# How thick is the hardened skin? Predicting the response to a change

A patterned film of a hydroxystyrene resist is flood-exposed after development with a lamp of wavelength 222 nm. The light crosslinks the polymer from the top surface downward and leaves a gelled skin. This guide changes one condition at a time and asks for the sign and the size of the change in skin thickness. At each stop, write down your prediction before you read on.

## The model and its reference case

Depth $z$ is measured from the top surface into the film, whose thickness is $d$. The dose $D(z)$ is the light energy per unit area that has passed depth $z$ by the end of the exposure. The incident dose is $D_0$. The premises are:

1. The light is collimated and enters at normal incidence.
2. Neither the top surface nor the substrate reflects.
3. The absorption coefficient $\alpha$, defined with the natural exponential, is the same at every depth and stays constant during exposure.
4. Gelation is sharp: material with $D(z)\ge D_g$ is crosslinked into a gel, and material with $D(z)<D_g$ is not.

The numbers describe a model resist. The film is 400 nm thick and receives $D_0=$ 160 mJ/cm². The absorption coefficient is assumed to be $\alpha=$ 0.01 nm⁻¹, and the gelation dose is assumed to be $D_g=$ 20 mJ/cm². All thicknesses below are therefore results of the model.

**Stop and predict.** The dose falls with depth. What condition fixes the lower edge of the skin?

A thin layer absorbs a fraction $\alpha\,dz$ of the light that reaches it, so

$$\frac{dD}{dz}=-\alpha D,\qquad D(z)=D_0e^{-\alpha z}.$$

Because $D(z)$ decreases steadily, it crosses $D_g$ at one depth at most. Everything above that depth is gelled. Setting $D_0e^{-\alpha s}=D_g$ gives

$$s=\frac{1}{\alpha}\ln\frac{D_0}{D_g}\qquad\text{for } D_g\le D_0\le D_ge^{\alpha d}.$$

Below this range of dose, even the top surface misses the threshold and $s=0$. Above it, the bottom of the film passes the threshold and $s=d$.

For the reference case, $\ln(D_0/D_g)=$ 2.08, and the skin is $s_0=$ 208 nm thick. Beneath it lie 192 nm of ungelled resist. In what follows, $\Delta s$ is the new thickness minus $s_0$, and each change starts again from the reference case unless stated otherwise.

## Change 1: the dose is doubled

**Stop and predict.** The lamp runs twice as long at the same irradiance. Does the skin double in thickness, grow by less than that, or grow by more?

**By reasoning.** The dose at every depth doubles, so the old edge of the skin now receives $2D_g$. The new edge lies deeper, where the remaining film has cut $2D_g$ down to $D_g$. The added layer must therefore halve the light. Its thickness depends on $\alpha$ and not on the dose from which the doubling started.

**By calculation.**

$$\Delta s=\frac{1}{\alpha}\left(\ln\frac{2D_0}{D_g}-\ln\frac{D_0}{D_g}\right)=\frac{\ln 2}{\alpha}.$$

This is 69.3 nm, and the skin grows to 277 nm. It grows by 33.3 percent for twice the dose.

An energy balance shows where the second half of the exposure goes. The old skin absorbs, per unit area and for each incident dose $D_0$,

$$\int_0^{s_0}\alpha D_0e^{-\alpha z}\,dz=D_0-D_g.$$

That is 87.5 percent of the second portion of light, spent in material that has already gelled. The rest, $D_g$, passes the old edge, and half of it is absorbed in the layer that extends the skin.

**Stop and predict.** Double the dose a second time, then a third. Will the three steps in thickness be equal?

The rule $\ln 2/\alpha$ holds as long as the skin stays inside the film. The dose that just gels the whole film is

$$D_{\text{full}}=D_ge^{\alpha d},$$

here 1090 mJ/cm². The third doubling passes it.

| Incident dose (mJ/cm²) | Skin (nm) | Step (nm) |
|---|---|---|
| 160 | 208 | – |
| 320 | 277 | 69.3 |
| 640 | 347 | 69.3 |
| 1280 | 400 | 53.4 |

The last step is shorter because the skin has reached the substrate. Any further dose leaves its thickness at $d$.

## Change 2: the gelation dose is higher

Suppose that a less sensitive formulation raises $D_g$ by a factor $g=$ 1.5, while $\alpha$ stays the same.

**Stop and predict.** What is the sign of $\Delta s$? Would the loss in nanometres be larger for a thicker starting skin?

**By reasoning.** The dose profile is untouched, but the edge must retreat to a depth where the dose is $g$ times higher than at the old edge. The retreat is the thickness of film that weakens the light by a factor $g$. As with doubling, this thickness does not depend on where the edge started, provided that some skin remains.

**By calculation.**

$$\Delta s=\frac{1}{\alpha}\ln\frac{D_0}{gD_g}-\frac{1}{\alpha}\ln\frac{D_0}{D_g}=-\frac{\ln g}{\alpha}.$$

This gives $\Delta s=$ −40.5 nm and a skin of 167 nm. Since the formula contains the ratio $D_0/D_g$, raising $D_g$ by $g$ has the same effect as dividing the dose by $g$. Multiplying the dose by $g$ restores the reference skin.

## Change 3: an inert dye raises the absorption

Now a dye is added that absorbs at the lamp wavelength but produces no crosslinks. It raises the total absorption coefficient by a factor $f=$ 1.25. The crosslinking groups are unchanged in number and behaviour, so a given local dose crosslinks as much as before, and $D_g$ stays fixed.

**Stop and predict.** Is the loss in nanometres again independent of the starting thickness?

**By reasoning.** The edge still lies where the light has fallen from $D_0$ to $D_g$. That fall requires a fixed product of absorption coefficient and depth. If the coefficient rises by $f$, the depth must shrink by the same factor. The effect is proportional, so a thicker skin loses more nanometres.

**By calculation.**

$$s=\frac{1}{f\alpha}\ln\frac{D_0}{D_g}=\frac{s_0}{f},\qquad \Delta s=-s_0\left(1-\frac1f\right).$$

The skin becomes 166 nm thick, with $\Delta s=$ −41.6 nm. Starting from the doubled dose of Change 1, the same dye would change the skin by −55.5 nm. The higher threshold of Change 2 would cost the same number of nanometres at both doses.

The dye also shortens the step per doubling, from $\ln2/\alpha$ to $\ln2/(f\alpha)$, which is 55.5 nm.

## Change 4: more crosslinking groups raise the absorption

This change looks like the previous one. The absorption coefficient again rises by $f=$ 1.25, but now through a higher concentration of the groups whose excitation leads to crosslinks.

**Stop and predict.** May $D_g$ still be held fixed?

A further premise is needed. Let the crosslinking groups account for all the absorption, let the number of crosslinks per absorbed photon be constant, and let gelation require a fixed number of crosslinks per volume. Gelation then occurs at a fixed absorbed energy per volume, $E_g$. The energy absorbed per volume at depth $z$ is

$$-\frac{dD}{dz}=\alpha D(z),$$

so the threshold is $\alpha D_g=E_g$. A larger $\alpha$ lowers the gelation dose to $E_g/\alpha$. For the reference case, $E_g$ corresponds to 2.24 absorbed photons per cubic nanometre at the lamp wavelength.

**Stop and predict.** Each layer now captures more of the light that reaches it, but less light reaches the deeper layers. Which effect wins at the edge of the skin?

**By reasoning.** Watch the old edge, at $\alpha s_0=\ln(D_0/D_g)$, where $\alpha$ and $D_g$ are the reference values. Capture there rises by the factor $f$. The extra absorption above it reduces the light by the factor $e^{-(f-1)\alpha s_0}$. The absorbed energy at the old edge therefore changes by

$$q=f\,e^{-(f-1)\alpha s_0}.$$

If $q<1$, the old edge falls below threshold and the skin gets thinner. If $q>1$, the skin gets thicker. A thick skin puts more absorbing material above its edge, so it favours loss. A thin skin favours gain.

For the reference dose, $q=$ 0.743, which predicts a thinner skin. For a low dose of 30 mJ/cm², $q=$ 1.13, which predicts a thicker one.

**By calculation.** Replacing $\alpha$ by $f\alpha$ and $D_g$ by $D_g/f$ in the result gives

$$s=\frac{1}{f\alpha}\left(\ln\frac{D_0}{D_g}+\ln f\right).$$

| Incident dose (mJ/cm²) | Skin before (nm) | Skin after (nm) | Change (nm) |
|---|---|---|---|
| 160 | 208 | 184 | −23.7 |
| 30 | 40.5 | 50.3 | 9.74 |

The same increase in absorption has opposite signs at the two doses. The sign reverses where $q=1$, that is, at

$$D_0=D_g\,f^{1/(f-1)},$$

which is 48.8 mJ/cm² here. At the reference dose, the loss is smaller than with the inert dye, because the added groups lower the gelation dose.

Change 4 is set beside the inert dye of Change 3 and the reference resist in a plot of skin thickness against incident dose, with reference values $\alpha=$ 0.01 nm⁻¹ and $D_g=$ 20 mJ/cm², and $f=$ 1.25 for both additions. With more crosslinking groups, the skin starts at a lower dose and is at first thicker than the reference skin, but the two curves cross at 48.8 mJ/cm² and it is thinner from there on. The inert dye never gives a thicker skin, and its loss grows with the dose.

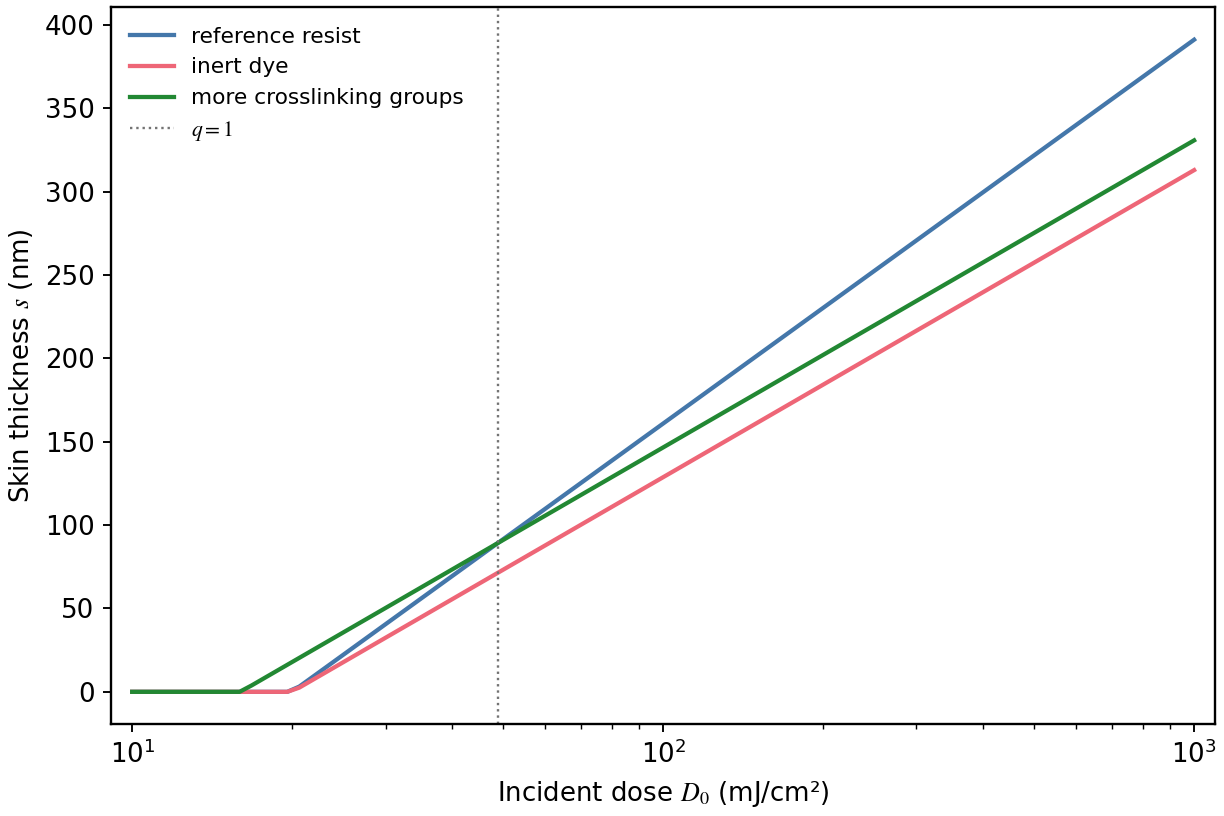

**Stop and predict.** With $D_0$ and $E_g$ fixed, is there a best absorption coefficient for a thick skin?

At very small $\alpha$, even the surface absorbs too little to gel. At large $\alpha$, the light is used up near the surface. A maximum must lie between. Write the skin thickness as a function of $\alpha$ and differentiate:

$$s(\alpha)=\frac1\alpha\ln\frac{\alpha D_0}{E_g},\qquad
\frac{ds}{d\alpha}=\frac{1-\ln(\alpha D_0/E_g)}{\alpha^2}.$$

The derivative changes from positive to negative at $\alpha D_0/E_g=e$. Hence

$$\alpha_{\text{best}}=\frac{eE_g}{D_0},\qquad s_{\max}=\frac{D_0}{eE_g}=\frac{1}{\alpha_{\text{best}}},$$

provided that the film is at least this thick. For the reference dose, $\alpha_{\text{best}}=$ 0.00340 nm⁻¹ and $s_{\max}=$ 294 nm, which fits inside the film. The reference absorption lies above the best value. This is why adding groups thins the skin there, and why removing some would thicken it.

## Change 5: the film is thinner

Return to the reference absorption, gelation dose and incident dose, and change the film thickness alone.

**Stop and predict.** What happens to the skin if the film is 300 nm thick? What if it is 150 nm thick?

**By reasoning.** The substrate reflects nothing, so the light at a given depth does not depend on how much film lies below. Removing resist beneath the edge leaves the skin as it was. Once the film is thinner than $s_0$, there is no ungelled layer left, and the skin is the whole film.

**By calculation.** For $D_0\ge D_g$, the thickness is the smaller of two lengths:

$$s=\min\left(d,\ \frac1\alpha\ln\frac{D_0}{D_g}\right).$$

The film of 300 nm keeps a skin of 208 nm, so $\Delta s=0$. The film of 150 nm gels throughout, so $\Delta s=$ −57.9 nm. The dose at its bottom is 35.7 mJ/cm², which exceeds $D_g$. A dose of 89.6 mJ/cm² would suffice to gel this film completely.

## The responses side by side

The entries hold while the skin before and after the change has a thickness between 0 and $d$.

| Change | Effect on the skin | Dependence on the starting skin |
|---|---|---|
| Dose doubled | gains $\ln2/\alpha$ | none |
| Gelation dose times $g>1$ | loses $\ln g/\alpha$ | none |
| Inert dye, $\alpha$ times $f>1$ | loses $s_0(1-1/f)$ | proportional |
| More crosslinking groups, $\alpha$ times $f>1$ | becomes $(s_0+\ln f/\alpha)/f$ | sign depends on $\alpha s_0$ |
| Film thinned, still thicker than $s_0$ | unchanged | none |

A change in the ratio $D_0/D_g$ shifts the edge by a fixed distance. A change in $\alpha$ at fixed $D_g$ rescales the depth.

## Try three more changes

Predict the sign first, then calculate. Each problem starts from the reference case.

**A.** The top surface reflects an assumed fraction $R=$ 0.1 of the incident light, and the substrate still reflects nothing. How does the skin change, and what incident dose restores it?

**B.** The inert dye of Change 3 has been added. What incident dose brings the skin back to $s_0$?

**C.** The dose is halved four times in succession. Does every halving remove $\ln2/\alpha$?

### Answers

**A.** The dose entering the film is $(1-R)D_0$, so the edge moves up by a fixed distance:

$$\Delta s=\frac{\ln(1-R)}{\alpha}.$$

This is −10.5 nm. An incident dose of $D_0/(1-R)=$ 178 mJ/cm² restores the skin.

**B.** More dose is needed, because the light must reach depth $s_0$ through a stronger absorber. The condition $De^{-f\alpha s_0}=D_g$, with $e^{\alpha s_0}=D_0/D_g$, gives

$$D=D_g\left(\frac{D_0}{D_g}\right)^f.$$

The required dose is 269 mJ/cm², or 1.68 times the reference dose.

**C.** The first three halvings each remove $\ln2/\alpha$. After the third, the incident dose equals $D_g$ and the skin thickness has fallen to zero. The fourth removes nothing. The logarithm is then negative, which signals that no depth meets the gelation condition.